# Rotational invariance relations for derivative integrals

## 1. Premises and conventions

I derive the linear relations that rigid motions impose on the first derivatives of integrals over atom-centred functions, count the derivatives they leave free, and apply them to the self-consistent-field (SCF) gradient. I use atomic units, right-handed Cartesian axes, and the Levi-Civita symbol with $\epsilon_{xyz}=1$. There are three premises about the integrals.

**P1. Basis functions.** Each function is real and has the form $\chi(\mathbf r)=f(\mathbf r-\mathbf R_K)$, where $\mathbf R_K$ is the position of a nucleus. The *shape* $f(\mathbf u)$ is a homogeneous polynomial in the components of $\mathbf u$ times a radial factor, which is a finite sum of Gaussians $e^{-au^2}$. When a nucleus moves, the shape is carried along unchanged: exponents, contraction coefficients and the orientation of the polynomial relative to the axes stay fixed.

**P2. Complete shells.** A shell of degree $\ell$ consists of one radial factor times either all monomials of degree $\ell$ or all $2\ell+1$ real solid harmonics of that degree. The basis is made of whole shells.

**P3. Operators.** There is no external field, and no two nuclei coincide. The integrals are the overlap, kinetic, nuclear-attraction and electron-repulsion integrals,

$$
\int\chi_\mu\chi_\nu\,d^3r,\qquad
-\frac12\int\chi_\mu\nabla^2\chi_\nu\,d^3r,\qquad
-Z_C\int\frac{\chi_\mu\chi_\nu}{|\mathbf r-\mathbf R_C|}\,d^3r,
$$

$$
(\mu\nu|\lambda\sigma)=\iint\frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\lambda(\mathbf r_2)\chi_\sigma(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 ,
$$

where $Z_C$ is the charge of nucleus $C$.

I write $I$ for any one of these, and $f_1,\dots,f_m$ for its shapes, with $m=2$ or $4$. Its *centres* are the $N$ distinct nuclei on which it depends. The attracting nucleus $C$ counts as a centre whether or not it carries one of the functions. The gradient $\nabla_K$ acts on $\mathbf R_K$ and moves everything attached to that nucleus at once.

I may differentiate under the integral sign. After the integration variable of an attraction integral is shifted to $\mathbf r-\mathbf R_C$, all dependence on the centres sits in the basis functions. Their derivatives are again polynomials times Gaussians, and the Coulomb singularity is integrable in three dimensions, so the differentiated integrands have integrable bounds.

## 2. The angular-momentum image of a shape

Let $Q$ be the active, right-handed rotation through an angle $\theta$ about a unit vector $\mathbf n$:

$$
Q\mathbf v=\mathbf v+\theta\,\mathbf n\times\mathbf v+O(\theta^2).
$$

The shape rotated about its own centre is $(\hat Uf)(\mathbf u)=f(Q^{-1}\mathbf u)$. I expand this to first order and use $(\mathbf n\times\mathbf u)\cdot\nabla_u=\mathbf n\cdot(\mathbf u\times\nabla_u)$:

$$
\hat Uf=f+\theta\,\mathbf n\cdot\hat{\mathbf G}f+O(\theta^2),\qquad
\hat{\mathbf G}=-\mathbf u\times\nabla_u=-i\hat{\mathbf L}. \tag{1}
$$

Here $\hat{\mathbf L}=-i\,\mathbf u\times\nabla_u$ is the angular momentum about the function's own centre. I call $\hat G_kf$ the *local angular-momentum image* of $f$. The factor $-i$ makes the image real and fixes the sign of the image terms in everything below.

The gradient of a radial factor is parallel to $\mathbf u$, so $\hat{\mathbf G}$ annihilates it and acts on the polynomial. Write $[\alpha,\beta,\gamma]$ for $u_x^\alpha u_y^\beta u_z^\gamma$ times a fixed radial factor, without individual normalisation constants. Since $\hat G_z=u_y\,\partial/\partial u_x-u_x\,\partial/\partial u_y$,

$$
\hat G_z[\alpha,\beta,\gamma]=\alpha\,[\alpha-1,\beta+1,\gamma]-\beta\,[\alpha+1,\beta-1,\gamma]. \tag{2}
$$

The other components follow by cyclic permutation. For an $s$ function, and for a $p$ shell with a common normalisation, this gives

$$
\hat G_k\,s=0,\qquad \hat G_k\,p_j=\sum_l\epsilon_{kjl}\,p_l . \tag{3}
$$

In particular $\hat G_zp_x=p_y$ and $\hat G_yp_x=-p_z$.

Equation (2) preserves the degree, so a complete Cartesian shell is mapped into itself. A shell of solid harmonics is also mapped into itself, because $\hat G_k$ commutes with the Laplacian and therefore sends harmonic polynomials to harmonic polynomials. Under P2 there are thus three real matrices $g_k$ with

$$
\hat G_k\,\chi_\mu=\sum_\rho\chi_\rho\,(g_k)_{\rho\mu}. \tag{4}
$$

They are block diagonal by shells and independent of the geometry.

## 3. The invariance relations

I move every centre to $Q\mathbf R_K+\mathbf t$, with $\mathbf t$ a constant vector, and at the same time replace every shape by $\hat Uf$. In the resulting integral I substitute $\mathbf r=Q\mathbf r'+\mathbf t$ for each electron. A basis function becomes

$$
(\hat Uf)(\mathbf r-Q\mathbf R_K-\mathbf t)=f\big(Q^{-1}(\mathbf r-\mathbf t)-\mathbf R_K\big)=f(\mathbf r'-\mathbf R_K),
$$

which is the original function of the new variable. Because $Q$ is orthogonal, the Jacobian is 1 and the Laplacian keeps its form. The distances in the Coulomb kernels are preserved as well:

$$
|\mathbf r_1-\mathbf r_2|=|\mathbf r_1'-\mathbf r_2'|,\qquad
|\mathbf r-Q\mathbf R_C-\mathbf t|=|\mathbf r'-\mathbf R_C|.
$$

Every integral of P3 therefore satisfies

$$
I\big(\{Q\mathbf R_K+\mathbf t\};\{\hat Uf_j\}\big)=I\big(\{\mathbf R_K\};\{f_j\}\big). \tag{5}
$$

Setting $Q=1$ and differentiating with respect to $\mathbf t$ at $\mathbf t=0$ gives the translational relation

$$
\sum_K\nabla_KI=0. \tag{6}
$$

Next I set $\mathbf t=0$ and differentiate with respect to $\theta$ at $\theta=0$. Each centre moves at the rate $\mathbf n\times\mathbf R_K$ and contributes $\mathbf n\cdot(\mathbf R_K\times\nabla_K)I$ by the chain rule. The integral is linear in each shape, so by (1) each shape contributes the same integral with $f_j$ replaced by $\mathbf n\cdot\hat{\mathbf G}f_j$. The right side of (5) does not depend on $\theta$, and $\mathbf n$ is arbitrary. This gives the **rotational relation**

$$
\boxed{\;\sum_K(\mathbf R_K\times\nabla_K)\,I+\mathbf Y=0,\qquad
Y_k=\sum_{j=1}^{m}I\big[f_j\to\hat G_kf_j\big]\;} \tag{7}
$$

In each term of $Y_k$ one function is replaced and the others are left as they are. An attracting nucleus enters the sum over centres, but its potential is spherical about that nucleus and adds no term to $\mathbf Y$.

By (4), $\mathbf Y$ is a linear combination of undifferentiated integrals over the same shells as $I$. By (3) it vanishes when all the functions are of $s$ type. The choice of origin does not affect (7): shifting all positions by $\mathbf t$ adds $\mathbf t\times\sum_K\nabla_KI$, which is zero by (6).

I check the relative sign by a second route for the overlap. With $\mathbf r=\mathbf R_K+\mathbf u$ and $\nabla_uf=-\nabla_K\chi$,

$$
-(\mathbf r\times\nabla_r)\chi=(\mathbf R_K\times\nabla_K)\chi+\hat{\mathbf G}f .
$$

The field $\mathbf n\times\mathbf r$ is divergence-free, so $\mathbf n\cdot(\mathbf r\times\nabla_r)(\chi_\mu\chi_\nu)$ is the divergence of $(\mathbf n\times\mathbf r)\chi_\mu\chi_\nu$, and its integral over all space vanishes. Applying the product rule and the preceding identity to each factor reproduces (7), with the same plus sign.

## 4. How many derivatives remain independent

At a given geometry, (6) and (7) are six linear equations for the $3N$ first derivatives, with $\mathbf Y$ as a known inhomogeneous term. By the number of *independent* derivatives I mean the number these equations leave undetermined once the undifferentiated integrals are known. The true derivatives solve the system, so it is consistent, and that number is $3N$ minus its rank.

To find the rank I look for vanishing combinations of the left-hand sides. Multiplying the three translational equations by the components of a vector $\mathbf t$ and the three rotational ones by those of a vector $\boldsymbol\omega$, and adding, gives the derivative terms

$$
\sum_K(\mathbf t+\boldsymbol\omega\times\mathbf R_K)\cdot\nabla_KI .
$$

All coefficients vanish when $\mathbf t+\boldsymbol\omega\times\mathbf R_K=0$ for every $K$. Subtracting the condition for the first centre turns this into the equivalent pair

$$
\boldsymbol\omega\times(\mathbf R_K-\mathbf R_1)=0\ \text{ for all }K,\qquad
\mathbf t=-\boldsymbol\omega\times\mathbf R_1. \tag{8}
$$

If the centres are not collinear, $\boldsymbol\omega$ would have to be parallel to two non-parallel vectors. Then $\boldsymbol\omega=\mathbf t=0$, and the rank is 6. If $N\ge2$ and the centres lie on one line, $\boldsymbol\omega$ can be any multiple of the unit vector $\mathbf e$ along it, and the rank is 5. For a single centre $\boldsymbol\omega$ is unrestricted, and the rank is 3.

| Centres | First derivatives | Rank | Independent |
|---|---|---|---|
| one | 3 | 3 | 0 |
| two | 6 | 5 | 1 |
| three, not collinear | 9 | 6 | 3 |
| three, collinear | 9 | 5 | 4 |
| four, not collinear | 12 | 6 | 6 |
| four, collinear | 12 | 5 | 7 |

In the collinear case I put the origin on the line, so that $\mathbf e\cdot(\mathbf R_K\times\nabla_K)=0$ for every centre. The axial component of (7) then contains no derivative and becomes a condition on the undifferentiated integrals, $\mathbf e\cdot\mathbf Y=0$.

For four non-collinear centres I can solve the system explicitly. I label them so that $A$, $B$, $C$ are not on a line. I choose the axes, for basis functions and derivatives alike, so that at the geometry in question

$$
\mathbf R_A=0,\quad \mathbf R_B=(0,0,z_B),\quad \mathbf R_C=(x_C,0,z_C),\quad \mathbf R_D=(x_D,y_D,z_D),
$$

with $z_B\ne0$ and $x_C\ne0$. These axes stay fixed during differentiation. With the abbreviation $I_{Bx}=\partial I/\partial x_B$, and likewise for the others, the components of (7) are

$$
\begin{aligned}
-z_BI_{By}-z_CI_{Cy}+y_DI_{Dz}-z_DI_{Dy}&=-Y_x,\\
z_BI_{Bx}+z_CI_{Cx}-x_CI_{Cz}+z_DI_{Dx}-x_DI_{Dz}&=-Y_y,\\
x_CI_{Cy}+x_DI_{Dy}-y_DI_{Dx}&=-Y_z.
\end{aligned}
$$

I take $I_{Bz},I_{Cx},I_{Cz},I_{Dx},I_{Dy},I_{Dz}$ as the independent set. Solving the third equation first, then the other two, and finally using (6), I obtain

$$
\begin{aligned}
I_{Cy}&=\big(y_DI_{Dx}-x_DI_{Dy}-Y_z\big)/x_C,\\
I_{By}&=\big(Y_x-z_CI_{Cy}+y_DI_{Dz}-z_DI_{Dy}\big)/z_B,\\
I_{Bx}&=\big(x_CI_{Cz}-z_CI_{Cx}+x_DI_{Dz}-z_DI_{Dx}-Y_y\big)/z_B,\\
\nabla_AI&=-\nabla_BI-\nabla_CI-\nabla_DI .
\end{aligned} \tag{9}
$$

Six derivatives and the undifferentiated integrals of the shell quartet thus determine all twelve.

## 5. The net torque of the SCF gradient

I need one further premise.

**P4. Wavefunction.** The state is a closed-shell Hartree–Fock determinant with real orbitals in a linearly independent basis. Its occupied coefficient matrix $c$ makes the energy stationary under the constraint $c^{T}Sc=1$, where $S$ is the overlap matrix, and depends differentiably on the nuclear positions.

With the density matrix $P=2cc^{T}$, the matrix $h$ of kinetic energy plus attraction to all nuclei, and the nuclear repulsion $E_{\rm nn}$, the energy is

$$
E=\operatorname{tr}(Ph)+\frac12\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}(\mu\nu|\lambda\sigma)+E_{\rm nn},
$$

$$
\Gamma_{\mu\nu\lambda\sigma}=P_{\mu\nu}P_{\lambda\sigma}-\tfrac14\big(P_{\mu\lambda}P_{\nu\sigma}+P_{\mu\sigma}P_{\nu\lambda}\big).
$$

Written this way, $\Gamma$ has the same index symmetries as the repulsion integrals. The Fock matrix is $F=h+V$, with

$$
V_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}\big[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\big].
$$

A change of the coefficients changes the energy by $\operatorname{tr}(F\,\delta P)=4\operatorname{tr}(\delta c^{T}Fc)$. Imposing the constraint with a symmetric multiplier matrix $\Lambda$ gives the stationarity condition

$$
\Delta\equiv Fc-Sc\Lambda=0,\qquad \Lambda=c^{T}Fc. \tag{10}
$$

### The gradient

Let a prime denote the derivative with respect to one nuclear coordinate. By (10), the change of the coefficients contributes $4\operatorname{tr}(c'^{T}Sc\Lambda)$ to $E'$. Differentiating the constraint gives $c'^{T}Sc+c^{T}Sc'=-c^{T}S'c$. I multiply this by $\Lambda$ and take the trace. The two terms on the left are then equal, because $\Lambda$ is symmetric, and so

$$
4\operatorname{tr}(c'^{T}Sc\Lambda)=-\operatorname{tr}(WS'),\qquad W=2c\Lambda c^{T}.
$$

The gradient $\nabla_KE$ is therefore equal to

$$
\boldsymbol\gamma_K=\operatorname{tr}(P\,\nabla_Kh)+\frac12\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}\nabla_K(\mu\nu|\lambda\sigma)-\operatorname{tr}(W\,\nabla_KS)+\nabla_KE_{\rm nn}. \tag{11}
$$

To see where stationarity enters, I keep $\boldsymbol\gamma_K$ as the name of this expression for any $c$ that obeys the constraint, with $\Lambda=c^{T}Fc$.

Sums over $K$ now run over all nuclei. Relations (6) and (7) are unaffected, since an integral has zero derivative with respect to a nucleus that is not one of its centres. By (6), and because $E_{\rm nn}$ depends on differences of positions, $\sum_K\boldsymbol\gamma_K=0$, whether or not $\Delta$ vanishes.

### The torque, term by term

Define $\hat T_k=\sum_K(\mathbf R_K\times\nabla_K)_k$. Rotation preserves internuclear distances, so $\hat T_kE_{\rm nn}=0$. For the one-electron matrices, (7) and (4) give

$$
\hat T_kS=-(g_k^{T}S+Sg_k),\qquad \hat T_kh=-(g_k^{T}h+hg_k). \tag{12}
$$

The matrices $P$, $W$, $S$ and $h$ are symmetric. The two terms in each bracket therefore give equal traces:

$$
\operatorname{tr}(P\,\hat T_kh)=-2\operatorname{tr}(Phg_k),\qquad
-\operatorname{tr}(W\,\hat T_kS)=2\operatorname{tr}(WSg_k).
$$

A repulsion integral has four image terms. The index symmetries of $\Gamma$ make their contractions equal, so I keep the first and multiply by four:

$$
\frac12\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}\,\hat T_k(\mu\nu|\lambda\sigma)
=-2\sum_{\mu\rho}(g_k)_{\rho\mu}\sum_{\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}(\rho\nu|\lambda\sigma).
$$

In the inner sum, the first term of $\Gamma$ gives $P$ times the Coulomb part of $V$. The other two terms become equal on interchanging $\lambda$ and $\sigma$, and together give $P$ times the exchange part. The inner sum is thus $(PV)_{\mu\rho}$, and the two-electron contribution is $-2\operatorname{tr}(PVg_k)$.

Adding the three contributions, I find

$$
\sum_K(\mathbf R_K\times\boldsymbol\gamma_K)_k=-2\operatorname{tr}\big[(PF-WS)\,g_k\big].
$$

The definitions of $P$ and $W$ give $PF-WS=2c\,(c^{T}F-\Lambda c^{T}S)=2c\Delta^{T}$. Hence

$$
\sum_K(\mathbf R_K\times\boldsymbol\gamma_K)_k=-4\operatorname{tr}\big(\Delta^{T}g_kc\big). \tag{13}
$$

The moment of the expression (11) is linear in the SCF residual $\Delta$. Under P4 the residual is zero and $\boldsymbol\gamma_K=\nabla_KE$, so

$$
\boxed{\;\sum_K\nabla_KE=0,\qquad \sum_K\mathbf R_K\times\nabla_KE=0\;} \tag{14}
$$

The forces $-\nabla_KE$ have zero resultant and zero net torque. Relations (6) and (7) rest on P1 and P3. The torque theorem also uses P2, through (4), and P4, through (10); it holds for a basis with any finite number of complete shells.

## 6. The p–s overlap in an O–H bond

I put a $p$ shell on oxygen and an $s$ function on hydrogen, and define

$$
S_j=\int p_j(\mathbf r-\mathbf R_{\rm O})\,s(\mathbf r-\mathbf R_{\rm H})\,d^3r,\qquad
\mathbf d=\mathbf R_{\rm H}-\mathbf R_{\rm O},\qquad R=|\mathbf d|.
$$

By (6), $\nabla_{\rm H}S_j=-\nabla_{\rm O}S_j=\nabla_dS_j$. The sum over centres in (7) collapses to $\mathbf d\times\nabla_d$, and (3) supplies the images:

$$
(\mathbf d\times\nabla_d)_k\,S_j+\sum_l\epsilon_{kjl}\,S_l=0. \tag{15}
$$

I take $\mathbf d=(0,0,R)$, so that the positive lobe of $p_z$ points towards hydrogen, and call $S_z=S_\sigma(R)$ the sigma integral. At this geometry the components of $\mathbf d\times\nabla_d$ are $(-R\,\partial/\partial d_y,\;R\,\partial/\partial d_x,\;0)$.

The $z$ component of (15) is the axial condition of Section 4 and gives $S_x=S_y=0$. The $y$ component, for $j=x,y,z$ in turn, gives

$$
R\frac{\partial S_x}{\partial d_x}-S_z=0,\qquad
R\frac{\partial S_y}{\partial d_x}=0,\qquad
R\frac{\partial S_z}{\partial d_x}+S_x=0.
$$

The $x$ component gives the same three equations with $x$ and $y$ interchanged. Of the six transverse derivatives four vanish, and the other two are

$$
\boxed{\;\frac{\partial S_x}{\partial x_{\rm H}}=\frac{\partial S_y}{\partial y_{\rm H}}=\frac{S_\sigma(R)}{R}\;} \tag{16}
$$

The derivatives with respect to the oxygen coordinates have the opposite sign. No particular radial factor entered, so (16) holds for any contraction allowed by P1.

For a bond along an arbitrary unit vector $\mathbf e=\mathbf d/R$, I resolve $p_j$ into $e_j$ times the $p$ function along the bond plus a perpendicular $p$ function, whose overlap with $s$ is zero. Then $S_j=e_jS_\sigma(R)$. Using $\partial R/\partial d_k=e_k$ and $\partial e_j/\partial d_k=(\delta_{jk}-e_je_k)/R$, I get

$$
\frac{\partial S_j}{\partial d_k}=e_je_k\,\frac{dS_\sigma}{dR}+(\delta_{jk}-e_je_k)\,\frac{S_\sigma}{R}. \tag{17}
$$

All eighteen first derivatives of the three overlaps follow from $S_\sigma$ and the single derivative $dS_\sigma/dR$.

## 7. Numerical illustration

My model O–H bond has an assumed length $R$ = 1.8 bohr (0.953 Å). Each function is one normalised Gaussian, with assumed exponents $a$ = 0.7 bohr⁻² on oxygen and $b$ = 0.4 bohr⁻² on hydrogen:

$$
p_j=N_p\,u_j\,e^{-au^2},\quad N_p=2\sqrt a\,\Big(\frac{2a}{\pi}\Big)^{3/4};\qquad
s=N_s\,e^{-bu^2},\quad N_s=\Big(\frac{2b}{\pi}\Big)^{3/4}.
$$

The numbers below belong to this model.

Put $q=a+b$, $\eta=ab/q$ and $\mathbf X=\mathbf R_{\rm O}+(b/q)\,\mathbf d$. Completing the square gives

$$
a|\mathbf r-\mathbf R_{\rm O}|^2+b|\mathbf r-\mathbf R_{\rm H}|^2=q|\mathbf r-\mathbf X|^2+\eta|\mathbf d|^2 .
$$

I split the polynomial factor as $(\mathbf r-\mathbf R_{\rm O})_j=(\mathbf r-\mathbf X)_j+(b/q)\,d_j$. The first part is odd about $\mathbf X$ and integrates to zero. The second multiplies a Gaussian whose integral is $(\pi/q)^{3/2}$, so

$$
S_j=\kappa\,d_j\,e^{-\eta|\mathbf d|^2},\qquad \kappa=N_pN_s\,\frac bq\Big(\frac\pi q\Big)^{3/2}. \tag{18}
$$

Along the bond this gives

$$
S_\sigma=\kappa R\,e^{-\eta R^2},\qquad \frac{dS_\sigma}{dR}=\Big(\frac1R-2\eta R\Big)S_\sigma , \tag{19}
$$

with $\eta$ = 0.2545 bohr⁻² and $\kappa$ = 0.5742 bohr⁻¹.

For a comparison that uses neither the rotational relation nor (18), I place oxygen at the origin and differentiate the hydrogen function under the integral:

$$
\frac{\partial S_x}{\partial x_{\rm H}}=2b\int x\,p_x\,s\,d^3r,\qquad
\frac{\partial S_z}{\partial z_{\rm H}}=2b\int (z-R)\,p_z\,s\,d^3r .
$$

These integrals and $S_z$ itself each factorise into three one-dimensional integrals, which I evaluate by numerical quadrature.

| Quantity | From (16) and (19) | By quadrature |
|---|---|---|
| $S_\sigma$ | 0.45307 | 0.45307 |
| $\partial S_x/\partial x_{\rm H}$, in bohr⁻¹ | 0.25171 | 0.25171 |
| $\partial S_z/\partial z_{\rm H}$, in bohr⁻¹ | −0.16347 | −0.16347 |

The stretching derivative is negative because $2\eta R^2$ = 1.65 exceeds 1. The transverse derivative is positive and larger in magnitude, although the overlap $S_x$ that it differentiates is zero at this geometry.

The transverse derivative stays positive at every bond length, while the stretching derivative changes sign at $R=1/\sqrt{2\eta}$ = 1.40 bohr, where $S_\sigma$ is largest. The figure shows both against $R$, from (16) and (19), with the exponents held at $a$ = 0.7 bohr⁻² and $b$ = 0.4 bohr⁻². They approach the same value, $\kappa$ = 0.5742 bohr⁻¹, as $R\to0$.

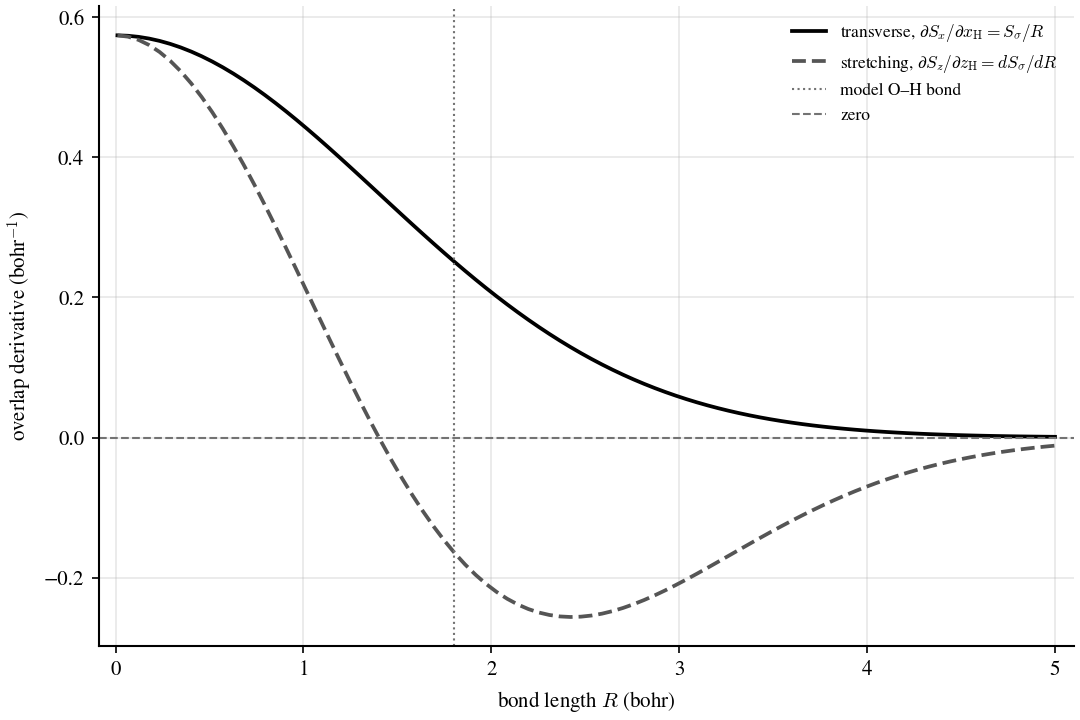

For a finite sideways displacement $\delta$ of the hydrogen, (18) gives $S_x/\delta=(S_\sigma/R)\,e^{-\eta\delta^2}$, which tends to (16) as $\delta\to0$. At $\delta$ = 0.1 bohr, quadrature gives $S_x/\delta$ = 0.25107 bohr⁻¹, which is the transverse derivative multiplied by $e^{-\eta\delta^2}$ = 0.99746.

In the $y$ component of (7) for $I=S_x$, the motion of the centres contributes $R\,\partial S_x/\partial x_{\rm H}$ = 0.45307, taken from the quadrature. The image $\hat G_yp_x=-p_z$ contributes $Y_y=-S_\sigma$ = −0.45307. The two terms cancel, and the transverse derivative of the model is the sigma integral divided by the bond length, 0.25171 bohr⁻¹.